# Sticking over an energy threshold: is the thermal average $e^{-E_0/kT}$ or $(1+E_0/kT)\,e^{-E_0/kT}$?

I am modelling the modification step of an atomic layer etch, in which thermal Cl₂ adds chlorine to a Si(100) surface that is already monochlorinated. I assume that a molecule reacts with probability 1 if its energy exceeds a threshold $E_0$, and with probability 0 otherwise. When I integrate the Maxwell energy distribution from $E_0$ upward, I get an error function instead of either expression in the title. What is the correct average, which energy does each expression refer to, and how much does the choice change the dose time?

---

## Answer

The average has to be taken over impacts on the surface, which weights each molecule by its normal velocity. The first expression then belongs to a threshold in the normal translational energy, and the second to a threshold in the total translational energy. The problems below derive both from these premises:

- The gas is ideal and classical, with molecular mass $m$, number density $n$ and pressure $p=nkT$, where $k$ is Boltzmann's constant. Molecules moving toward the surface have a Maxwell distribution at the gas temperature $T$, without drift.
- The surface is flat. The $z$ axis points from the gas into the surface, and $\theta$ is the angle between the velocity and this axis.
- The total translational energy is $E=\tfrac12mv^2$, and the normal energy is $E_n=\tfrac12mv_z^2=E\cos^2\theta$. Both are taken before the molecule feels the surface.
- Under the **normal rule**, a molecule striking a free site reacts if $E_n>E_0$. Under the **total rule**, it reacts if $E>E_0$. Otherwise it returns to the gas.
- The threshold $E_0>0$ is a constant. Rotation, vibration and the motion of surface atoms contribute nothing to crossing it.

The sticking coefficient $S$ is the fraction of impacts on free sites that lead to reaction. Throughout, $x=E_0/kT$.

### Problem 1. The molecules that arrive

*Find the impingement flux $\Gamma$ and the normalised velocity distribution of the arriving molecules.*

**Solution.** The velocity distribution in the gas is

$$f(\mathbf v)=\left(\frac{m}{2\pi kT}\right)^{3/2}e^{-mv^2/2kT}.$$

Molecules of velocity $\mathbf v$ that strike an area $A$ within a time $dt$ start in a slanted cylinder of volume $Av_z\,dt$. Their flux is therefore $n v_z f\,d^3v$, with $v_z>0$. The Gaussian integrals over $v_x$ and $v_y$ together give $2\pi kT/m$, which leaves

$$\Gamma=n\sqrt{\frac{m}{2\pi kT}}\int_0^\infty v_z\,e^{-mv_z^2/2kT}\,dv_z=\frac{p}{\sqrt{2\pi mkT}}. \tag{1}$$

Dividing $nv_zf$ by $\Gamma$ gives the distribution per impact:

$$g(\mathbf v)=\frac{1}{2\pi}\left(\frac{m}{kT}\right)^2v_z\,e^{-mv^2/2kT},\qquad v_z>0. \tag{2}$$

Under either rule, $S$ is the integral of $g$ over the velocities that react.

### Problem 2. A threshold in the normal energy

*Find the distribution of $E_n$ among the impacts, and the sticking coefficient $S_n$ under the normal rule.*

**Solution.** The rule puts no condition on $v_x$ and $v_y$, so integrate them out of (2). With $dE_n=mv_z\,dv_z$, the result is

$$\frac{m}{kT}\,v_z\,e^{-mv_z^2/2kT}\,dv_z=e^{-E_n/kT}\,\frac{dE_n}{kT}.$$

The flux weight $v_z$ has been absorbed by the change of variable, and the distribution is a pure exponential. With $u=E_n/kT$,

$$\boxed{S_n=\int_x^\infty e^{-u}\,du=e^{-E_0/kT}} \tag{3}$$

### Problem 3. A threshold in the total energy

*Find the joint distribution of $E$ and $\theta$ among the impacts, and the sticking coefficient $S_t$ under the total rule.*

**Solution.** In spherical coordinates, $v_z=v\cos\theta$ and $d^3v=v^2\sin\theta\,dv\,d\theta\,d\varphi$. The azimuth $\varphi$ contributes $2\pi$, and $v^3dv=2E\,dE/m^2$. With $\varepsilon=E/kT$, equation (2) becomes

$$\left(\varepsilon\,e^{-\varepsilon}\,d\varepsilon\right)\left(2\cos\theta\sin\theta\,d\theta\right),\qquad 0\le\theta<\frac{\pi}{2}. \tag{4}$$

Each bracket integrates to 1, so energy and direction are independent. The total rule puts no condition on $\theta$, and integration by parts gives

$$\boxed{S_t=\int_x^\infty\varepsilon\,e^{-\varepsilon}\,d\varepsilon=\left(1+\frac{E_0}{kT}\right)e^{-E_0/kT}} \tag{5}$$

Your error function comes from using $f$ in place of $g$. The energy distribution that follows from $f$ is $2\sqrt{\varepsilon/\pi}\,e^{-\varepsilon}$, and its integral above $x$ is $\operatorname{erfc}\sqrt x+2\sqrt{x/\pi}\,e^{-x}$. This is the fraction of the molecules in a volume that have $E>E_0$, whereas (5) is the fraction of the impacts.

### Problem 4. The origin of the factor $1+x$

*Count directly the impacts that react under the total rule but fail under the normal rule.*

**Solution.** Let $v_\parallel^2=v_x^2+v_y^2$ and $w=mv_\parallel^2/2kT$, so that $\varepsilon=u+w$. Equation (2) is a product of a normal and a parallel part, so $u$ and $w$ are independent. In polar coordinates the parallel part is

$$\frac{m}{2\pi kT}\,e^{-mv_\parallel^2/2kT}\,2\pi v_\parallel\,dv_\parallel=e^{-w}\,dw.$$

The impacts in question have $u<x$ and $w>x-u$. Their share is

$$\int_0^x du\,e^{-u}\int_{x-u}^\infty dw\,e^{-w}=\int_0^x e^{-x}\,du=x\,e^{-x},$$

which equals $S_t-S_n$. Every normal energy below the threshold contributes the same weight $e^{-x}$, because the parallel motion has to supply the remainder. The range of these normal energies has width $x$, so the ratio

$$\frac{S_t}{S_n}=1+x \tag{6}$$

grows as the gas is cooled.

### Problem 5. The directions of the reacting molecules

*Under each rule, what fraction $P(\theta)$ of the reacting molecules arrives within an angle $\theta$ of the normal?*

**Solution.** Under the total rule, reaction is independent of direction, and the second bracket of (4) gives $P_t=\sin^2\theta$.

Under the normal rule, put $c=\cos^2\theta$, which by (4) is uniformly distributed between 0 and 1. A molecule reacts if $\varepsilon>x/c$. By (5), the reacting fraction at fixed $c$ is

$$\left(1+\frac xc\right)e^{-x/c}=\frac{d}{dc}\left(c\,e^{-x/c}\right).$$

Integrating from $c=0$ to 1 gives $e^{-x}$, which confirms (3). Integrating from $\cos^2\theta$ to 1 and dividing by $e^{-x}$ gives

$$P_n=1-\cos^2\theta\;e^{-x\tan^2\theta}. \tag{7}$$

For $0<\theta<\pi/2$ the exponential is below 1, so $P_n>P_t$. The normal rule concentrates the reacting molecules near the surface normal.

### Problem 6. The Arrhenius slope

*Find the apparent activation energy $E_a=kT^2\,d\ln S/dT$ under each rule.*

**Solution.** Since $dx/dT=-x/T$, the definition becomes $E_a=-kT\,x\,d\ln S/dx$. The derivative $d\ln S/dx$ is $-1$ for (3) and $-x/(1+x)$ for (5). Hence

$$E_{a,n}=E_0,\qquad E_{a,t}=\frac{E_0^2}{E_0+kT}. \tag{8}$$

Under the total rule, the apparent activation energy lies below the threshold by $E_0kT/(E_0+kT)$, which is less than $kT$.

Equation (8) describes the probability per impact. At fixed pressure, (1) gives $\Gamma\propto T^{-1/2}$, so the reaction rate $\Gamma S$ has the apparent activation energy $E_a-kT/2$.

### Problem 7. Cl₂ on monochlorinated Si(100)

*Model the monochlorinated surface as a plane covered by equivalent sites, each of which can take up one further Cl₂ molecule as two Cl atoms. Assume a site density $N_s$ of 3 × 10¹⁴ cm⁻² and a threshold $E_0$ of 0.3 eV. Both are assumed parameters, so the results belong to this model and are not measured properties of silicon. Impacts fall on sites at random, filled sites do not react, and nothing desorbs or etches during the dose. The gas has a molecular mass of 70.9 amu and is held at 1 Pa.*

*(a) Find the time needed to fill a fraction $\chi_*$ = 0.99 of the sites at 300, 400 and 500 K.*

*(b) At 400 K, what fraction is filled if the dose is timed with the total rule but the surface obeys the normal rule?*

*(c) Can a single value of $S$ at 400 K decide between the rules if the threshold is unknown?*

**Solution.** (a) Let $\chi$ be the filled fraction, with $\chi=0$ for the monochlorinated surface at $t=0$. An impact finds a free site with probability $1-\chi$, so

$$N_s\frac{d\chi}{dt}=\Gamma S\,(1-\chi),\qquad \chi(t)=1-e^{-\Gamma St/N_s}.$$

The uptake limits itself, and it reaches $\chi_*$ after the time

$$t_*=\frac{N_s}{\Gamma S}\,\ln\frac{1}{1-\chi_*}. \tag{9}$$

Equations (1), (3), (5) and (9) give the following values, where $t_n$ and $t_t$ denote $t_*$ under the normal and the total rule.

| Quantity | 300 K | 400 K | 500 K |
|---|---|---|---|
| $x$ | 11.6 | 8.70 | 6.96 |
| $\Gamma$ (cm⁻² s⁻¹) | 1.81 × 10¹⁸ | 1.56 × 10¹⁸ | 1.40 × 10¹⁸ |
| $S_n$ | 9.12 × 10⁻⁶ | 1.66 × 10⁻⁴ | 9.47 × 10⁻⁴ |
| $S_t$ | 1.15 × 10⁻⁴ | 0.00161 | 0.00754 |
| $t_n$ (s) | 83.8 | 5.32 | 1.04 |
| $t_t$ (s) | 6.65 | 0.548 | 0.131 |
| $t_n/t_t$ | 12.6 | 9.70 | 7.96 |

By (6), the ratio of the dose times is $1+x$, independent of the pressure, the site density and the target fraction.

(b) After the time $t_t$, the exponent $\Gamma S_nt_t/N_s$ is smaller than the intended one by the factor $1+x$. The filled fraction is

$$\chi=1-(1-\chi_*)^{1/(1+x)},$$

which is 0.378 instead of 0.99.

(c) It cannot. The total rule with a threshold $E_0'=y\,kT$ reproduces $S_n$ when $(1+y)e^{-y}=e^{-x}$, that is, when

$$y-\ln(1+y)=x.$$

For $y>0$ the left side rises monotonically from 0 without bound, so there is one positive root. At 400 K it is $y$ = 11.2. The normal rule with a threshold of 0.3 eV and the total rule with a threshold of 0.386 eV therefore give the same sticking coefficient, 1.66 × 10⁻⁴, and the same dose time, 5.32 s.

These two descriptions differ in their dependence on temperature and direction. By (8), their apparent activation energies are 0.3 eV for the normal rule and 0.355 eV for the total rule. Setting $P_n$ and $P_t$ equal to $1/2$ shows that half of the reacting Cl₂ arrives within 15.0° of the normal under the normal rule, and within 45.0° under the total rule.

The dose time falls steeply with temperature, and for the same threshold $E_0$ = 0.3 eV the normal rule lies above the total rule by the factor $1+x$, about an order of magnitude. The curves show (9) for $\chi_*$ = 0.99, $p$ = 1 Pa and $N_s$ = 3 × 10¹⁴ cm⁻². The total rule with $E_0'$ = 0.386 eV crosses the normal rule at 400 K, and it needs a longer dose below this temperature and a shorter one above it.

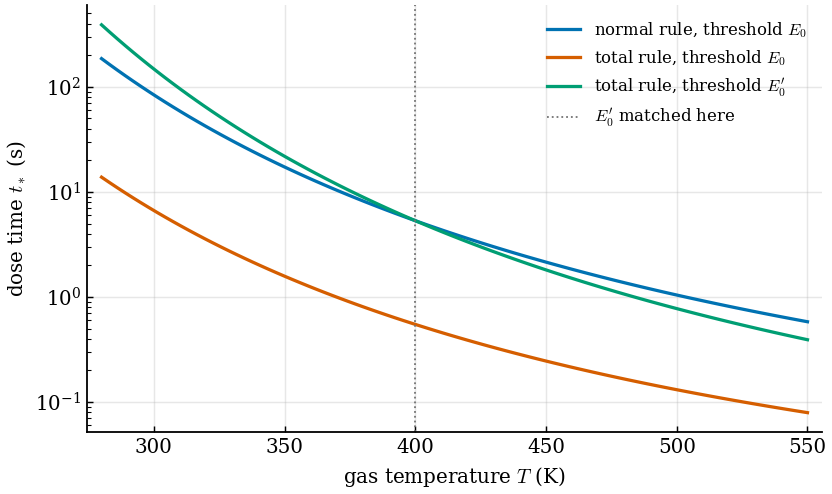

